\section{Transmission of the depletion parabola from a single mode}

A decaying amplitude with one component reproduces the WKB transmission of a depletion barrier in closed form. The system is a model of a PtSi contact on p-type Si. Hole energies count positive into the valence band, and their zero is the valence band edge in the neutral bulk. The metal lies at $x<0$, the depleted silicon at $0<x<W$. The premises are a uniform acceptor density $N$, full depletion, a constant permittivity $\varepsilon$, one hole mass $m$, motion along the contact normal, and no image force.

\subsection*{Barrier and general statement}

Let $q$ be the elementary charge. For a hole of potential energy $V$, Poisson's equation gives $V''=q^2N/\varepsilon$. With $V(W)=V'(W)=0$ and the band bending $V(0)=E_b$,
\begin{equation}
V(x)=E_b\left(1-\frac{x}{W}\right)^2,\qquad
W=\sqrt{\frac{2\varepsilon E_b}{q^2N}} .
\end{equation}
For an energy $0<E<E_b$ the transmission is defined here as the leading WKB exponential with unit prefactor,
\begin{equation}
T(E)=\exp\left[-\frac{2}{\hbar}\int_{0}^{x_t}\sqrt{2m\,(V(x)-E)}\;dx\right],\qquad V(x_t)=E .
\label{eq:wkb}
\end{equation}
Set $u=1-x/W$ and $e=E/E_b$. The forbidden region is then $\sqrt e<u<1$, with the metal at $u=1$. The scale of the exponent is
\begin{equation}
K=\frac{W\sqrt{2mE_b}}{\hbar}=\frac{E_b}{E_{00}},\qquad
E_{00}=\frac{\hbar q}{2}\sqrt{\frac{N}{m\varepsilon}} .
\end{equation}

\subsection*{The one-mode model}

Keep one amplitude $a(u)$, which decays from the turning point towards the metal at the local rate:
\begin{equation}
\frac{da}{du}=-K\sqrt{u^2-e}\;a,\qquad a(\sqrt e)=1 .
\label{eq:mode}
\end{equation}
Its solution is
\begin{equation}
a(u)=\exp\left\{-\frac K2\left[u\sqrt{u^2-e}-e\ln\frac{u+\sqrt{u^2-e}}{\sqrt e}\right]\right\},
\end{equation}
because the square bracket vanishes at $u=\sqrt e$ and has the derivative $2\sqrt{u^2-e}$. The squared amplitude at the metal is
\begin{equation}
T=a(1)^2=\exp\left\{-\frac{E_b}{E_{00}}\,G(e)\right\},\qquad
G(e)=\sqrt{1-e}-e\ln\frac{1+\sqrt{1-e}}{\sqrt e}.
\label{eq:result}
\end{equation}
Equation~(\ref{eq:wkb}) in the variable $u$ reads $T=\exp[-2K\int_{\sqrt e}^{1}\sqrt{u^2-e}\,du]$, which is the same expression. The single mode therefore gives the general statement for this barrier at every $0<e<1$.

\subsection*{The wave equation that the mode solves}

Differentiating equation~(\ref{eq:mode}) once more and multiplying by $-\hbar^2/(2mW^2)=-E_b/K^2$ gives, for $u>\sqrt e$,
\begin{equation}
-\frac{\hbar^2}{2mW^2}\frac{d^2a}{du^2}
+\left[E_bu^2-E_{00}\frac{u}{\sqrt{u^2-e}}\right]a=E\,a .
\label{eq:schr}
\end{equation}
The mode is thus an exact solution for the parabola lowered by the second term in the bracket. As $e\to0$ this term becomes the constant $E_{00}$, and the mode becomes a single Gaussian basis function:
\begin{equation}
a(u)=e^{-Ku^2/2},\qquad
-\frac{\hbar^2}{2mW^2}\frac{d^2a}{du^2}+E_bu^2a=E_{00}\,a .
\end{equation}
This is the ground state of the parabola continued to all $u$, an oscillator with $\hbar\omega=2E_{00}$. Its density ratio $a(1)^2/a(0)^2=\exp(-E_b/E_{00})$ equals the limit of equation~(\ref{eq:result}) at the bulk band edge. The energy label in the WKB formula is then $E=0$, whereas the eigenvalue of the Gaussian is $E_{00}$.

\subsection*{Numbers for the contact model}

Take $N=$ 2 × 10¹⁹ cm$^{-3}$ and the static dielectric constant 11.7 of Si at 300 K (compiled value, Ioffe Institute). The band bending $E_b=$ 0.2 eV and the hole mass $m=$ 0.3 $m_e$ are assumed, so the results belong to the model. They give $W=$ 3.60 nm, $E_{00}=$ 44.3 meV and $K=$ 4.51. At the bulk band edge the limiting transmission is 0.0110.

In the table, the mode column evaluates equation~(\ref{eq:result}), and the integral column evaluates equation~(\ref{eq:wkb}) by numerical quadrature.

\begin{center}
\begin{tabular}{ccccc}
\hline
$e$ & $E$ (meV) & $G(e)$ & $T$, mode & $T$, integral\\
\hline
$1/16$ & 12.5 & 0.839 & 0.0227 & 0.0227\\
$1/4$ & 50 & 0.537 & 0.0887 & 0.0887\\
$9/16$ & 112 & 0.214 & 0.381 & 0.381\\
\hline
\end{tabular}
\end{center}

\subsection*{Energy dependence}

In the derivative of $G$ the algebraic terms cancel, which leaves
\begin{equation}
\frac{d\ln T}{dE}=\frac{1}{E_{00}}\ln\frac{1+\sqrt{1-e}}{\sqrt e}>0 .
\end{equation}
The transmission rises monotonically from $\exp(-E_b/E_{00})$ as $e\to0$ to $1$ as $e\to1$. At $e=1/4$ the logarithm is $\ln(2+\sqrt3)$, and the reciprocal of the slope is 33.7 meV in this model.

The transmission climbs towards 1 at the top of the barrier for all three acceptor densities, and below the top it is smaller the lower the density. The curves show equation~(\ref{eq:result}) against $E$ for $N=$ 5 × 10¹⁸, 2 × 10¹⁹ and 8 × 10¹⁹ cm$^{-3}$, with $E_b=$ 0.2 eV, $m=$ 0.3 $m_e$ and the dielectric constant 11.7 held fixed.

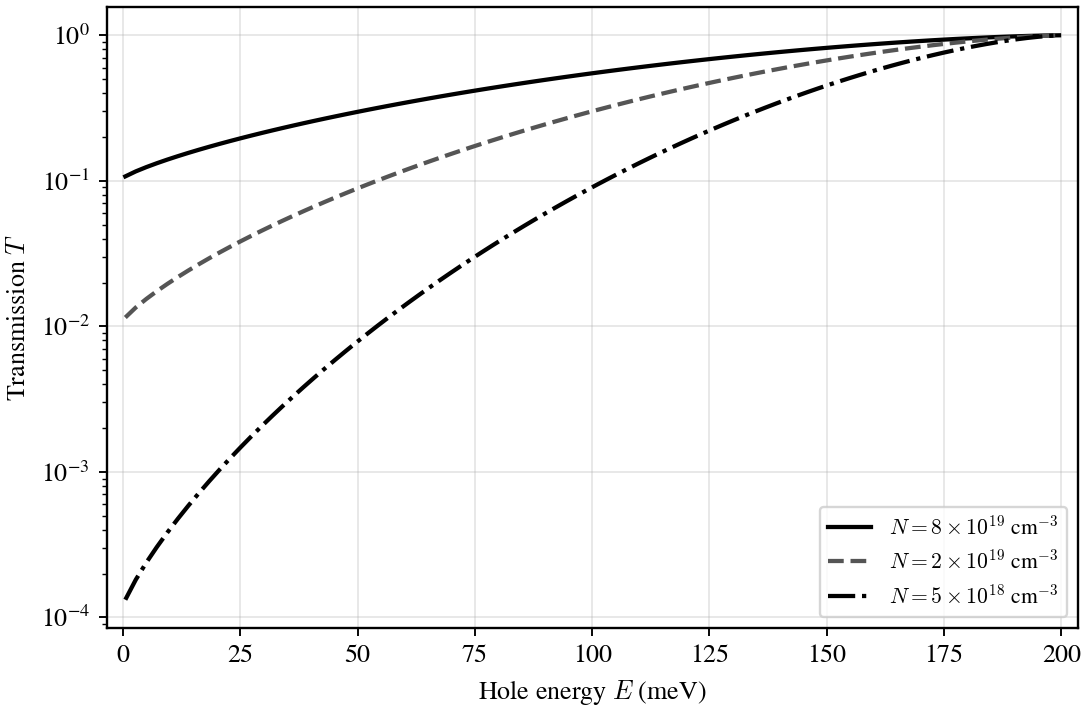

